# Natural frequency and damping of the charge-pump loop

**Conventions.** The reference has frequency $f_r$ and period $T=1/f_r$. The oscillator runs at $Nf_r$ in lock, and a divider by $N$ returns its phase to the detector. The phases $\theta_r$ (reference) and $\theta_o$ (oscillator) are deviations from the locked state, in radians. The phase error is
$$e=\theta_r-\theta_o/N .$$
The pump current $I_p$ flows into a series $R$–$C$ filter to ground. The oscillator gain $K_v>0$ is in rad/s per volt. The pump is ideal: equal up and down currents, no dead time, no leakage. The oscillator input draws no current.

## Problem 1. Average pump current

The detector switches the pump on between a reference edge and the matching divider edge. The current is $+I_p$ if the reference leads and $-I_p$ if it lags. Find the average current for a constant error $|e|<2\pi$.

**Solution.** A phase of $2\pi$ corresponds to one period $T$, so the pulse lasts $|e|T/2\pi$. For $e>0$ the charge per period is $I_p\,eT/2\pi$; for $e<0$ the current and the charge change sign. Dividing by $T$ gives
$$\bar I=\frac{I_p}{2\pi}\,e .$$
The detector and pump together have gain $I_p/2\pi$, in amperes per radian.

## Problem 2. Loop equations

Replace the pulses by their average $\bar I$, also for a slowly varying $e$. This is the continuous model. Find the loop equations and the open-loop gain.

**Solution.** Let $v$ be the deviation of the capacitor voltage from its locked value. The control voltage deviates by $v+R\bar I$. Then
$$\dot v=\frac{I_p}{2\pi C}\,e,\qquad \dot\theta_o=K_v\left(v+\frac{RI_p}{2\pi}e\right).$$
Inserting $\dot\theta_o$ into $\dot e=\dot\theta_r-\dot\theta_o/N$ gives
$$\dot e=\dot\theta_r-\frac{K_v}{N}\,v-\frac{K_vRI_p}{2\pi N}\,e .$$
In the Laplace domain with zero initial values, the gain from $e$ to $\theta_o/N$ is
$$L(s)=\frac{I_p}{2\pi}\left(R+\frac1{sC}\right)\frac{K_v}{sN}
=\frac{I_pK_v}{2\pi NC}\,\frac{1+sRC}{s^2}.$$
One factor $1/s$ comes from the capacitor, the other from the oscillator, which integrates frequency to phase.

## Problem 3. Natural frequency and damping

Close the loop and bring its denominator to the form $s^2+2\zeta\omega_ns+\omega_n^2$.

**Solution.** From $e=\theta_r-L\,e$,
$$\frac{e}{\theta_r}=\frac1{1+L}=\frac{s^2}{s^2+\dfrac{I_pK_vR}{2\pi N}\,s+\dfrac{I_pK_v}{2\pi NC}} .$$
The constant term gives
$$\boxed{\;\omega_n=\sqrt{\frac{I_pK_v}{2\pi NC}}\;}$$
The linear coefficient is $RC\,\omega_n^2$. Setting it equal to $2\zeta\omega_n$ gives
$$\boxed{\;\zeta=\frac{RC\,\omega_n}{2}=\frac R2\sqrt{\frac{I_pK_vC}{2\pi N}}\;}$$

Consequences:

- At $R=0$ the damping vanishes and the poles lie at $\pm i\omega_n$. The resistor supplies the damping.
- At fixed $I_p$, $K_v$, $R$ and $C$, both $\omega_n$ and $\zeta$ scale as $N^{-1/2}$.
- If the tuning slope $k$ is given in Hz/V, then $K_v=2\pi k$ and $\omega_n^2=I_pk/(NC)$. The result $\omega_n$ is still in rad/s.

## Problem 4. Response to a frequency step

At $t=0$ the reference frequency of a locked loop rises by $\Delta f$, so $\dot\theta_r=\Delta\omega=2\pi\Delta f$. Take $0<\zeta<1$. Find $e(t)$ and its peak.

**Solution.** Differentiate the equation for $\dot e$ at $t>0$ and insert $\dot v$:
$$\ddot e+2\zeta\omega_n\dot e+\omega_n^2e=0 .$$
Since $e(0)=0$ and $v(0)=0$, the initial slope is $\dot e(0)=\Delta\omega$. With $\omega_d=\omega_n\sqrt{1-\zeta^2}$,
$$e(t)=\frac{\Delta\omega}{\omega_d}\,e^{-\zeta\omega_nt}\sin\omega_dt .$$
Here $e^{-\zeta\omega_nt}$ is the exponential function. The first maximum requires $\tan\omega_dt_p=\omega_d/(\zeta\omega_n)$, hence $\omega_dt_p=\arccos\zeta$ and $\sin\omega_dt_p=\omega_d/\omega_n$. Therefore
$$e_{\max}=\frac{\Delta\omega}{\omega_n}\exp\left(-\frac{\zeta\arccos\zeta}{\sqrt{1-\zeta^2}}\right).$$
The error decays to zero, while the capacitor voltage settles at $v=N\Delta\omega/K_v$.

## Problem 5. The pulses restored

The pump acts once per reference period. Take the signed pulse duration as $eT/2\pi$, with $e$ the error just before the pulse. This model neglects the effect of the voltage across $R$ on the pulse duration. Derive its map from one comparison to the next, to first order in the deviations, for a constant reference phase. Find its stability limit and its limit for $\omega_nT\to0$ at fixed $\zeta$.

**Solution.** Let $e_n$ and $v_n$ be the values just before pulse $n$. The signed pulse duration in the model is $e_nT/2\pi$.

- The capacitor changes by $I_pe_nT/(2\pi C)$.
- The voltage across $R$ shifts the divided phase by $K_vRI_pe_nT/(2\pi N)$.
- The capacitor voltage after the pulse shifts the divided phase by $K_vTv_{n+1}/N$ over the period. Its ramp within the pulse contributes at second order.

Define $u_n=K_vTv_n/N$, $a=(\omega_nT)^2$ and $b=2\zeta\omega_nT$. Then
$$u_{n+1}=u_n+a\,e_n,\qquad e_{n+1}=(1-b)\,e_n-u_{n+1}.$$
Solutions proportional to $z^n$ require
$$p(z)=z^2-(2-a-b)z+1-b=0 .$$
The map is stable if both roots satisfy $|z|<1$. By the Jury criterion this means $p(1)>0$, $p(-1)>0$ and $|p(0)|<1$. Here $p(1)=a>0$ and $p(-1)=4-a-2b$. For positive $a$ and $b$, the condition $a+2b<4$ implies $0<b<2$, which is the third condition. Thus
$$(\omega_nT)^2+4\zeta\omega_nT<4
\quad\Longleftrightarrow\quad
\omega_nT<2\left(\sqrt{1+\zeta^2}-\zeta\right).$$

For the continuous limit put $z=1+sT$:
$$\frac{p(1+sT)}{T^2}=s^2+\left(2\zeta\omega_n+\omega_n^2T\right)s+\omega_n^2 .$$
As $T\to0$ at fixed $\omega_n$ and $\zeta$, this becomes the denominator of Problem 3.

For a complex pair, write $z=e^{(-\sigma\pm i\omega)T}$. The product of the roots is $1-b$ and their sum is $2-a-b$, so
$$\sigma=-\frac{\ln(1-b)}{2T},\qquad
\omega=\frac1T\arccos\frac{2-a-b}{2\sqrt{1-b}} .$$
The equivalent natural frequency is $\sqrt{\sigma^2+\omega^2}$, and the equivalent damping ratio is $\sigma/\sqrt{\sigma^2+\omega^2}$.

## Problem 6. A processor clock from 100 MHz to 2 GHz

A reference of 100 MHz is multiplied to 2 GHz. The model loop has an assumed pump current of 0.05 mA, an assumed tuning slope of 1 GHz/V, and assumed filter values $R=$ 3000 Ω and $C=$ 100 pF.

1. Find $N$, $\omega_n$ and $\zeta$.
2. Compare them with the pulsed model of Problem 5 and check its stability.
3. Find the peak error after a reference step of 0.1 MHz.
4. Choose $R$ for $\zeta=1$ at unchanged $C$.

**Solution.**

**1.** The divider ratio is $N=$ 20. The slope converts to $K_v=2\pi k=$ 6.28 × 10⁹ rad/s per volt. Problem 3 gives $\omega_n=$ 5.00 × 10⁶ rad/s, or $\omega_n/2\pi=$ 796 kHz, and $\zeta=$ 0.750.

**2.** With $T=$ 10 ns, $\omega_nT=$ 0.0500. The limit from Problem 5 at this damping is 1, so the map is stable. Its roots form a complex pair, and the two descriptions compare as follows.

| Model | Natural frequency (rad/s) | Damping ratio |
|---|---|---|
| Continuous | 5.00 × 10⁶ | 0.750 |
| Pulsed (Problem 5) | 5.10 × 10⁶ | 0.765 |

The pulsed natural frequency differs from the continuous one by 2.0 percent.

**3.** In the continuous model the peak error is $e_{\max}=$ 0.0554 rad, which lies within the detector range $|e|<2\pi$. In this model, to first order in the step, the divider edge then lags the reference edge by $e_{\max}T/2\pi=$ 88.1 ps. The envelope falls by a factor $e$ (Euler's number) in $1/(\zeta\omega_n)=$ 267 ns. The output frequency settles 2 MHz higher, with the capacitor voltage raised by 2 mV.

How does the filter resistor shape the phase error after the frequency step? The continuous-model $e(t)$ is plotted for three values of $R$, with the step of 0.1 MHz, $C=$ 100 pF, the pump current, the tuning slope and $N$ held fixed. Without the resistor the error oscillates undamped; a larger $R$ lowers the first peak and suppresses the ringing.

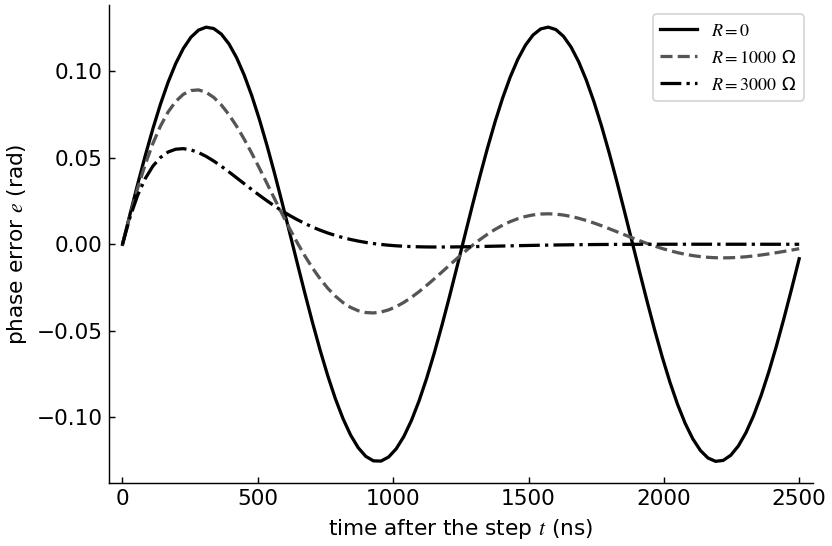

**4.** The natural frequency does not contain $R$. Setting $\zeta=1$ gives
$$R=\frac{2}{C\omega_n},$$
which is 4000 Ω. The stability limit becomes $\omega_nT<2(\sqrt2-1)=$ 0.828, and the unchanged $\omega_nT$ satisfies it.